Dear colleague,

in an oxide described by one $s$ orbital per metal atom and three $p$ orbitals per oxygen atom, the composition alone sets a lower bound on the number of oxygen states that do not bond. For $N_M$ metal and $N_O$ oxygen atoms at least $3N_O-N_M$ levels lie at the oxygen energy $E_p$, however the atoms are arranged. The six problems below prove this, find the condition under which these levels form the top of the valence band, and apply both results to Zn$_2$SnO$_4$.

The model rests on these premises and conventions.
\begin{itemize}
\item The orbitals are orthonormal. Every oxygen $p$ orbital has the same energy $E_p$, and I measure all energies from it: $x=E-E_p$.
\item Metal $i$ has its $s$ level at $\Delta_i$ on this scale.
\item The unit vector $\mathbf n_{ij}$ points from metal $i$ to its oxygen neighbour $j$. The matrix element between the $s$ orbital and the orbital $p_\alpha$, with $\alpha=x,y,z$ and the positive lobe along $+\alpha$, is $t_{ij}\,n_{ij,\alpha}$ with real $t_{ij}$. This is the two-centre form: a $p$ orbital perpendicular to the bond has no matrix element with the $s$ orbital.
\item Orbitals on different oxygen atoms have no matrix element with each other. Problem 5 lifts this premise together with that of equal $p$ energies.
\item A level means one spatial state, which holds two electrons of opposite spin.
\end{itemize}

\section*{Problem 1: one bond}

One metal atom with its $s$ level at $\Delta>0$ is bonded to one oxygen atom along $\mathbf n$ with strength $t\neq0$. Find the four levels.

\textbf{Solution.} Let $s$ be the amplitude on the metal and $\mathbf a=(a_x,a_y,a_z)$ the three amplitudes on the oxygen. The eigenvalue equations are
\begin{equation}
x\,s=\Delta\,s+t\,\mathbf n\cdot\mathbf a,\qquad x\,\mathbf a=t\,\mathbf n\,s .
\label{eq:one}
\end{equation}
Set $s=0$ and choose $\mathbf a$ perpendicular to $\mathbf n$. Both equations then hold with $x=0$. The perpendicular directions form a plane, so this gives two independent levels at $E_p$.

The other two states have $\mathbf a$ parallel to $\mathbf n$. Inserting $\mathbf a=t\,\mathbf n\,s/x$ into the first equation gives $x^2-\Delta x-t^2=0$, hence
\begin{equation}
x_\pm=\frac{\Delta}{2}\pm\sqrt{\frac{\Delta^2}{4}+t^2}.
\label{eq:two}
\end{equation}
The lower root is negative and belongs to the bonding state; the upper one exceeds $\Delta$ and belongs to the antibonding state.

For a model Zn--O bond I assume $\Delta_{\rm Zn}=6$ eV and $t_{\rm Zn}=1.5$ eV. The levels are then $x_-=-0.354$ eV, twice $0$, and $x_+=6.35$ eV. One metal orbital has taken one oxygen orbital out of the three, and $3-1=2$ are left at $E_p$.

\section*{Problem 2: an oxygen bridge}

Two equal metal atoms, both with $\Delta>0$ and $t\neq0$, share one oxygen atom. The angle between the two bonds at the oxygen is $\theta$, with $0<\theta\le\pi$, and the metals are not coupled directly. Find the levels, and count those at $E_p$.

\textbf{Solution.} Collect the two metal amplitudes in a column $s$, and the couplings in a matrix $V$ whose rows are $t\,\mathbf n_1$ and $t\,\mathbf n_2$. The equations become
\begin{equation}
x\,s=\Delta\,s+V a,\qquad x\,a=V^{T}s .
\label{eq:bridge}
\end{equation}
For $x\ne0$ the second equation gives $a=V^Ts/x$, and the first one turns into
\begin{equation}
x(x-\Delta)\,s=VV^{T}s,\qquad
VV^{T}=t^2\begin{pmatrix}1&\cos\theta\\ \cos\theta&1\end{pmatrix}.
\label{eq:gram}
\end{equation}
The eigenvalues of $VV^T$ are $t^2(1+\cos\theta)$ and $t^2(1-\cos\theta)$. Each of them yields a pair of levels:
\begin{equation}
x=\frac{\Delta}{2}\pm\sqrt{\frac{\Delta^2}{4}+t^2(1+\sigma\cos\theta)},\qquad \sigma=+1\ \text{or}\ -1 .
\label{eq:bridgelevels}
\end{equation}

For $0<\theta<\pi$ these are four levels away from $x=0$. The fifth state is the $p$ orbital perpendicular to the plane of the two bonds, and it lies at $x=0$. The count at $E_p$ is $3-2=1$.

For $\theta=\pi$ the case $x=0$ needs a direct look, because the elimination divided by $x$. Now $\mathbf n_2=-\mathbf n_1$, and $V^Ts=0$ requires $s_1=s_2$. The vector $Va$ has the components $t\,\mathbf n_1\cdot\mathbf a$ and $-t\,\mathbf n_1\cdot\mathbf a$. The first equation, $\Delta s+Va=0$, can hold with $s_1=s_2$ if and only if $s=0$ and $\mathbf n_1\cdot\mathbf a=0$. Two $p$ orbitals satisfy this, so the count is 2. The two rows of $V$ have become parallel, and the rank of $V$ has dropped from 2 to 1.

With the assumed Zn--O parameters and a bridge angle of $120^\circ$, the two bonding levels lie at $-0.518$ eV and $-0.182$ eV. In the straight bridge the deeper one lies at $-0.674$ eV, and the shallower one has merged with $E_p$. The angle thus moves the bonding levels, while at least one level stays at $E_p$ for every angle.

Unlike the nonbonding level, which stays at $E_p$, the two bonding levels move with the bridge angle, as the plot shows for fixed $\Delta_{\rm Zn}=6$ eV and $t_{\rm Zn}=1.5$ eV. They coincide at a right angle and separate as the bridge opens, until the shallower one reaches $E_p$ in the straight bridge.

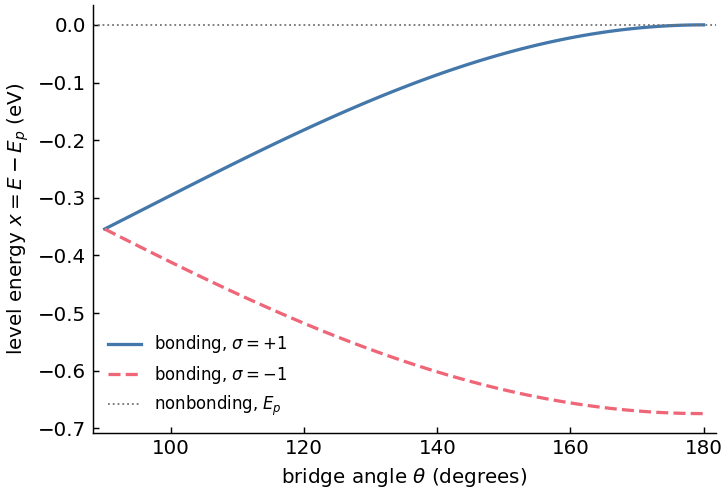

\section*{Problem 3: any network}

A network has $N_M$ metal and $N_O$ oxygen atoms, with $3N_O\ge N_M$, at arbitrary positions and with arbitrary bonds $t_{ij}$. Direct metal--metal matrix elements are allowed. Show that at least $3N_O-N_M$ levels lie at $E_p$. Then find their number when all eigenvalues of the metal block are positive.

\textbf{Solution.} Order the metal orbitals first. The Hamiltonian, measured from $E_p$, is
\begin{equation}
H=\begin{pmatrix}A&V\\ V^\dagger&0\end{pmatrix}.
\label{eq:block}
\end{equation}
Here $A$ is a Hermitian $N_M\times N_M$ matrix that holds the $\Delta_i$ and any metal--metal elements, and $V$ has $N_M$ rows and $3N_O$ columns. The zero block expresses the equal $p$ energies and the absence of oxygen--oxygen elements.

Try a state without metal amplitude, $s=0$. The lower row of $H$ then gives zero, and the upper row gives $Va$. The state is an eigenstate with $x=0$ if $Va=0$, which written out for each metal $i$ is
\begin{equation}
\sum_{j}t_{ij}\,\mathbf n_{ij}\cdot\mathbf a_j=0 .
\label{eq:cond}
\end{equation}
At each metal the contributions of the surrounding oxygen atoms must cancel. These are $N_M$ linear conditions on $3N_O$ amplitudes. By the rank--nullity theorem the solutions form a space of dimension
\begin{equation}
3N_O-\operatorname{rank}V\ \ge\ 3N_O-N_M ,
\label{eq:bound}
\end{equation}
because a matrix with $N_M$ rows has rank $N_M$ at most. Bond lengths, bond angles and coordination numbers change the entries of $V$ but not its size, so the bound holds for a crystal and for a glass alike. In a periodically repeated cell $V$ becomes complex and depends on the wave vector. Its size stays the same, and the bound applies to the cell at each wave vector.

Now let all eigenvalues of $A$ be positive. Any state with $x=0$ obeys $As+Va=0$ and $V^\dagger s=0$. Multiplying the first equation by $s^\dagger$ gives
\begin{equation}
s^\dagger A s+(V^\dagger s)^\dagger a=s^\dagger A s=0 ,
\label{eq:nometal}
\end{equation}
so that $s=0$. Every level at $E_p$ is then a pure oxygen state, and their number equals $3N_O-\operatorname{rank}V$. The straight bridge of Problem 2 is an example with $\operatorname{rank}V<N_M$.

The remaining levels follow from the secular determinant. For $x\neq0$, eliminating the oxygen block gives $\det(x-H)=x^{3N_O}\det(x-A-VV^\dagger/x)$. Drawing a factor $1/x$ out of each of the $N_M$ rows leads to
\begin{equation}
\det(x-H)=x^{\,3N_O-N_M}\,\det\!\left(x^2-xA-VV^\dagger\right).
\label{eq:secular}
\end{equation}
Both sides are polynomials, so the identity also holds at $x=0$. The prefactor displays the bound, and the second determinant has the size of the metal block.

\section*{Problem 4: the top of the valence band}

Let the metals bring $2N_O$ valence electrons in total and each oxygen atom four $2p$ electrons. Let the lowest eigenvalue $\Delta_{\min}$ of $A$ be positive, and let $3N_O>N_M$. Show that at zero temperature the highest filled level is $E_p$, and that the next level lies at least $\Delta_{\min}$ higher.

\textbf{Solution.} There are $2N_O+4N_O=6N_O$ electrons, which fill the lowest $3N_O$ of the $N_M+3N_O$ levels. I have to show that $N_M$ levels lie above $E_p$, neither more nor fewer. Two comparisons of dimensions do this. They use the fact that two subspaces whose dimensions add up to more than $N_M+3N_O$ share a nonzero vector.

\emph{At most $N_M$ levels have $x>0$.} Suppose there were more. The space spanned by their eigenvectors would share a nonzero vector with the space of pure oxygen states, which has dimension $3N_O$. In the first space the expectation value of $H$ is positive; in the second it is zero. This is a contradiction.

\emph{At least $N_M$ levels have $x\ge\Delta_{\min}$.} Suppose there were fewer. Then more than $3N_O$ levels would have $x<\Delta_{\min}$, and the space of their eigenvectors would share a nonzero vector with the space of pure metal states, which has dimension $N_M$. The expectation value for a normalised vector is below $\Delta_{\min}$ in the first space and at least $\Delta_{\min}$ in the second. This is again a contradiction.

Together with Problem 3 the levels therefore sort into three groups:
\begin{equation}
\begin{array}{lcl}
x<0 &:& \operatorname{rank}V\ \text{levels},\\
x=0 &:& 3N_O-\operatorname{rank}V\ \text{levels},\\
x\ge\Delta_{\min} &:& N_M\ \text{levels}.
\end{array}
\label{eq:groups}
\end{equation}
The first two groups hold $3N_O$ levels, which is the number of filled ones. The middle group is not empty because $3N_O>N_M\ge\operatorname{rank}V$. The valence band thus ends at $E_p$, and its top consists of pure oxygen states. The interval between $0$ and $\Delta_{\min}$ is free of levels.

\section*{Problem 5: unequal oxygen energies}

In a disordered film the oxygen sites may differ in energy, and neighbouring oxygen atoms may couple. Replace the zero block of $H$ by a Hermitian matrix $B$ with lowest eigenvalue $b_1$ and highest eigenvalue $b_2$, measured from a common reference energy $E_p$. What remains of the count, and where is the top of the valence band?

\textbf{Solution.} The comparison of dimensions still works. In the space of pure oxygen states the expectation value for a normalised vector now lies between $b_1$ and $b_2$. More than $N_M$ levels above $b_2$ would give a shared vector whose expectation value is both above $b_2$ and at most $b_2$. So at most $N_M$ levels lie above $b_2$, and by the same argument at most $N_M$ lie below $b_1$. The number of levels in the window is
\begin{equation}
N(b_1\le x\le b_2)\ \ge\ (N_M+3N_O)-2N_M=3N_O-N_M .
\label{eq:window}
\end{equation}
The bound of Problem 3 survives, with the single energy replaced by a window whose width is set by the oxygen block alone. Neither the bonds $V$ nor the metal block $A$ can widen it.

Number the levels from below. At most $N_M$ levels lie above $b_2$, so the first $3N_O$ levels do not exceed $b_2$. At most $N_M$ levels lie below $b_1$, so level $N_M+1$ and all higher ones are at least $b_1$. With the filling of Problem 4 the highest filled level has the number $3N_O\ge N_M+1$, and therefore
\begin{equation}
b_1\le x_{\rm top}\le b_2 .
\label{eq:top}
\end{equation}
The second comparison in Problem 4 did not use the oxygen block, so the $N_M$ upper levels still lie at or above $\Delta_{\min}$. If $\Delta_{\min}>b_2$, a gap of at least $\Delta_{\min}-b_2$ remains. In this model, unequal oxygen energies can raise the valence-band top above the reference $E_p$ by $b_2$ at most.

\section*{Problem 6: Zn$_2$SnO$_4$}

Apply the results to $N$ formula units of Zn$_2$SnO$_4$, with Zn contributing two valence electrons and Sn four. Find (a) the number of levels at $E_p$, (b) the effect of $v<3N$ missing oxygen atoms, and (c) all levels of a model cluster of one formula unit, before and after a displacement of one oxygen atom and with unequal oxygen energies. Take the metal block to have positive eigenvalues throughout.

\textbf{Solution (a).} There are $N_M=3N$ metal and $N_O=4N$ oxygen atoms. Equation \eqref{eq:bound} gives
\begin{equation}
3N_O-N_M=12N-3N=9N ,
\label{eq:nine}
\end{equation}
that is, at least 9 levels at $E_p$ per formula unit. The metals bring $2\cdot2+4=8$ electrons per formula unit, which equals $2N_O/N$ as Problem 4 requires. Of the 12 filled levels per formula unit at least three quarters lie at $E_p$, and they form the top of the valence band.

\textbf{Solution (b).} With $N_O=4N-v$ the bound becomes $9N-3v$. The electron number is $8N+4(4N-v)=6N_O+2v$. The $3N_O$ levels up to $E_p$ take $6N_O$ electrons, and the other $2v$ electrons fill the lowest $v$ of the $3N$ upper levels. The nonbonding levels stay at $E_p$, while the added filled levels lie at least $\Delta_{\min}$ higher.

\textbf{Solution (c).} Place the atoms at these points, in units of a length $a$:
\begin{center}
\begin{tabular}{ll}
Sn & $(0,0,0)$\\
Zn$_1$, Zn$_2$ & $(2,0,0)$, $(-2,0,0)$\\
O$_1$, O$_2$ & $(1,1,1)$, $(1,-1,-1)$\\
O$_3$, O$_4$ & $(-1,1,-1)$, $(-1,-1,1)$
\end{tabular}
\end{center}
Sn is bonded to all four oxygen atoms, Zn$_1$ to O$_1$ and O$_2$, and Zn$_2$ to O$_3$ and O$_4$. All bonds have the length $\sqrt3\,a$. The entries of $VV^T$ are sums of $t_{ij}t_{kj}\,\mathbf n_{ij}\cdot\mathbf n_{kj}$ over shared oxygen atoms. In the order Sn, Zn$_1$, Zn$_2$, with $t_S$ for the Sn--O and $t_Z$ for the Zn--O bonds, they are
\begin{equation}
VV^T=\begin{pmatrix}
4t_S^2&\tfrac23t_St_Z&\tfrac23t_St_Z\\
\tfrac23t_St_Z&2t_Z^2&0\\
\tfrac23t_St_Z&0&2t_Z^2
\end{pmatrix},
\qquad \det VV^T=\frac{128}{9}\,t_S^2t_Z^4 .
\label{eq:cluster}
\end{equation}
The determinant is positive, so $V$ has rank 3 and the cluster has $12-3=9$ levels at $E_p$.

The other six follow from \eqref{eq:secular} with $A=\operatorname{diag}(\Delta_S,\Delta_Z,\Delta_Z)$. The combination of the two Zn orbitals with opposite signs decouples from Sn and gives
\begin{equation}
x^2-\Delta_Zx-2t_Z^2=0 .
\label{eq:odd}
\end{equation}
The combination with equal signs couples to Sn with the element $\sqrt2\cdot\tfrac23t_St_Z$ in $VV^T$, which gives
\begin{equation}
(x^2-\Delta_Sx-4t_S^2)(x^2-\Delta_Zx-2t_Z^2)=\frac89\,t_S^2t_Z^2 .
\label{eq:even}
\end{equation}

I keep the Zn parameters of Problem 1 and assume $\Delta_S=5$ eV and $t_S=2$ eV for Sn. For the displaced geometry I move O$_1$ by an assumed $0.2\,a$ along $+x$ and let the bond strengths vary as the inverse square of the bond length, which is also an assumption. The levels of the two model clusters, in eV, are
\begin{center}
\begin{tabular}{lcc}
Level & symmetric & O$_1$ displaced\\
\hline
1 & $-2.28$ & $-2.18$\\
2 & $-0.674$ & $-0.735$\\
3 & $-0.588$ & $-0.606$\\
4 to 12 & $0$ & $0$\\
13 & $6.50$ & $6.50$\\
14 & $6.67$ & $6.72$\\
15 & $7.37$ & $7.30$
\end{tabular}
\end{center}
The 24 electrons fill levels 1 to 12. The displacement shifts bonding and antibonding levels, but the nine levels at $E_p$ stay and remain the highest filled ones.

Finally, return to the symmetric cluster and give O$_1$ to O$_4$ the energies $-w$, $-w/2$, $w/2$ and $w$ with an assumed $w=0.2$ eV. Levels 4 to 12 now spread from $-0.200$ eV to $0.200$ eV, which is the full window of \eqref{eq:window}. Its ends are reached because each oxygen atom has two bonds here: the $p$ orbital perpendicular to both has no coupling and stays at the energy of its own site. The top of the valence band is the perpendicular orbital of O$_4$, the oxygen atom with the highest energy, and the window still holds nine levels per formula unit.